Composition of a silver–copper film when both metals are transport limited

Setting and result

Consider a model wiring film of silver and copper plated from Ag⁺ and Cu²⁺ in a wall-jet cell. The electrolyte spreads radially over a flat wall, with r the distance from the jet axis and y the distance from the wall. The wall is insulating up to the radius r₀ > 0 and is the electrode beyond it. For ion j, let c_j be the bulk concentration, D_j the diffusion coefficient and N_j the molar flux, counted positive toward the wall. With A = Ag and B = Cu, the mole fractions in the film satisfy

x_A/x_B = (c_A/c_B)(D_A/D_B)^(2/3),

at each radius of the electrode and for each flow speed that meets the premises below.

Common premises

The flow is steady, laminar and axisymmetric, and its wall shear rate s(r) = ∂u/∂y at y = 0 is positive. Excess supporting electrolyte removes migration, so each ion moves by convection and diffusion with constant D. There is no reaction in the solution. Both ions are at their limiting currents, so each concentration is zero at the electrode. Each ion that arrives enters the film, and no other process adds or removes metal. Hence x_A/x_B = N_A/N_B.

The Schmidt number Sc = ν/D, with ν the kinematic viscosity, is taken to be large for both ions. Over a length L at speed U, the viscous layer has thickness h with h² ~ νL/U, and s ~ U/h. In the concentration layer of thickness δ, convection sδ/L balances diffusion D/δ², so δ³ ~ DL/s and δ/h ~ Sc^(−1/3). In the limit of large Sc the concentration layer therefore lies where u = s(r)y. Diffusion along the wall is dropped against diffusion across the layer.

It is convenient to define

β(r) = r s(r),  t(r) = ∫ r′ √β(r′) dr′, from r₀ to r.

The variable t is a measure of distance along the electrode, not a time.

Derivation 1: similarity solution in the physical coordinates

Continuity, ∂(ru)/∂r + r ∂v/∂y = 0, with v = 0 at the wall, gives the normal velocity v = −β′y²/(2r), where β′ = dβ/dr. The concentration c(r, y) of one ion then obeys

(β/r) y ∂c/∂r − (β′/2r) y² ∂c/∂y = D ∂²c/∂y².

Let c_b be its bulk value. Try c = c_b f(η) with η = y/δ(r). Then ∂c/∂r = −c_b f′ηδ′/δ and ∂c/∂y = c_b f′/δ. Substitution and multiplication by δ²/c_b give

D f″ + η² f′ [ (β/r) δ²δ′ + (β′/2r) δ³ ] = 0.

The radius drops out if the bracket equals 3D. Multiplying that condition by 3r√β turns it into a total derivative:

d(β^(3/2) δ³)/dr = 9D r√β.

With δ = 0 at the leading edge r₀, integration gives

δ = (9Dt)^(1/3)/√β.

What remains is f″ + 3η²f′ = 0, with f(0) = 0 at the electrode and f → 1 as η → ∞. The second condition covers both the bulk and the incoming solution at r₀, because δ vanishes there. One integration gives f′ = K exp(−η³). Since the integral of exp(−η³) from 0 to ∞ is Γ(4/3), K = 1/Γ(4/3). The wall flux is

N = D ∂c/∂y at y = 0 = D c_b/[Γ(4/3) δ] = c_b D^(2/3) √β / [Γ(4/3) (9t)^(1/3)].

The functions β and t contain the flow and the position but no property of the ion. They are the same for A and B and cancel in N_A/N_B, which leaves the stated result. The exponent is 2/3 because the flux is proportional to D/δ and δ is proportional to D^(1/3).

Derivation 2: stream-tube balance and Laplace transform

This route uses neither the normal velocity nor a trial form for the concentration. The volume flow per radian between the wall and height y is

ψ = ∫ r u dy′ = βy²/2, from 0 to y.

Between two neighbouring stream surfaces, the change in the amount carried along the tube equals the net diffusion through its sides:

∂c/∂r at fixed ψ = ∂/∂ψ ( rD ∂c/∂y ).

Label the stream surfaces by Y = √(2ψ) = √β y. At fixed r, ∂/∂y = √β ∂/∂Y and ∂/∂ψ = (1/Y) ∂/∂Y. With dt = r√β dr, the balance becomes

Y ∂c/∂t = D ∂²c/∂Y².

The flow has disappeared from the equation. Let g = c_b − c be the depletion. It is zero at t = 0, equals c_b at Y = 0 for t > 0, and vanishes far from the wall. Continue the electrode to unlimited t and define ĝ(p, Y) = ∫ exp(−pt) g dt from 0 to ∞, with p > 0. Then

D ∂²ĝ/∂Y² = pY ĝ,  ĝ(p, 0) = c_b/p.

This is Airy's equation in the variable (p/D)^(1/3) Y, and the solution that decays far from the wall is

ĝ = (c_b/p) Ai[(p/D)^(1/3) Y]/Ai(0).

The wall flux is N = −D√β ∂g/∂Y at Y = 0. The transform of N/√β is therefore

c_b D^(2/3) p^(−2/3) [−Ai′(0)/Ai(0)].

The values of the Airy function at zero give −Ai′(0)/Ai(0) = 3^(1/3) Γ(2/3)/Γ(1/3). The inverse transform of p^(−2/3) is t^(−1/3)/Γ(2/3). Thus

N = c_b D^(2/3) √β 3^(1/3) / [Γ(1/3) t^(1/3)].

Taking the ratio for the two ions again cancels β and t and gives the stated composition. Since Γ(4/3) = Γ(1/3)/3, the prefactor also agrees with that of the first derivation.

A numerical case

Take bulk concentrations of 1 mol/m³ Ag⁺ and 20 mol/m³ Cu²⁺, with assumed diffusion coefficients of 1.5 × 10⁻⁵ cm²/s and 7 × 10⁻⁶ cm²/s. The electrode starts at r₀ = 3 mm. The assumed shear rate is s = s₁(r/r₁)^(−11/4), with s₁ = 1000 s⁻¹ at r₁ = 5 mm. With ρ = r/r₁ and ρ₀ = r₀/r₁, the expression for δ becomes

δ³ = 8 (D r₁/s₁) ρ^(21/8) [ρ^(9/8) − ρ₀^(9/8)].

The partial current densities are i_A = F N_A and i_B = 2F N_B, where F is the Faraday constant and the factor 2 is the charge number of Cu²⁺.

At r = 5 mm:
δ_A = 29.7 µm and δ_B = 23.0 µm;
i_A = 5.46 A/m² and i_B = 131 A/m²;
silver content 7.67 at.%.

At r = 10 mm:
δ_A = 84.3 µm and δ_B = 65.4 µm;
i_A = 1.92 A/m² and i_B = 46.3 A/m²;
silver content 7.67 at.%.

The currents fall between the two radii while the composition stays the same. Multiplying s by 8 at each radius doubles both fluxes, since N varies as s^(1/3), and again leaves the composition unchanged. Assigning one common thickness δ to both ions would replace the exponent 2/3 by 1 and give 9.68 at.% silver, which overstates the content in this model because D_A > D_B.

The plot below shows the two partial current densities against r on a logarithmic scale, for the concentrations, diffusion coefficients and shear rate of this case and the leading edge at r₀ = 3 mm. Both fall with distance from the leading edge, but the vertical spacing between the curves stays constant. The ratio i_B/i_A, and with it the film composition, is therefore the same at every radius shown.

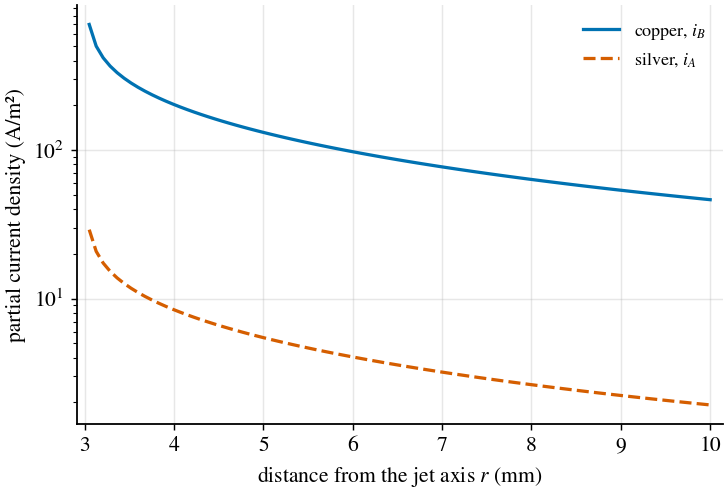

What each route assumes

Both routes use the common premises. In particular, the two ions share the same shear rate and the same leading edge, and the velocity of the solution normal to the wall is zero at the electrode.

The first route also assumes that the concentration depends on r and y through η alone. This form fits the boundary conditions because the bulk concentration is uniform and the wall concentration is zero from r₀ onward. Substitution shows that it is a solution. To see that it is the one required, let w be the difference between two solutions with the same boundary and inlet values, decaying far from the wall. Multiplying Y ∂w/∂t = D ∂²w/∂Y² by w and integrating over Y gives

½ d/dt ∫ Y w² dY = −D ∫ (∂w/∂Y)² dY ≤ 0.

The integral on the left starts at zero and cannot be negative, so w = 0.

The second route assumes no similarity form. It needs a linear equation, a depletion that has a Laplace transform and decays far from the wall, and s > 0 so that t increases with r. Its continuation of the electrode to unlimited t does not alter the flux on the actual electrode: the argument for w = 0 holds up to any chosen t and uses no condition downstream of it.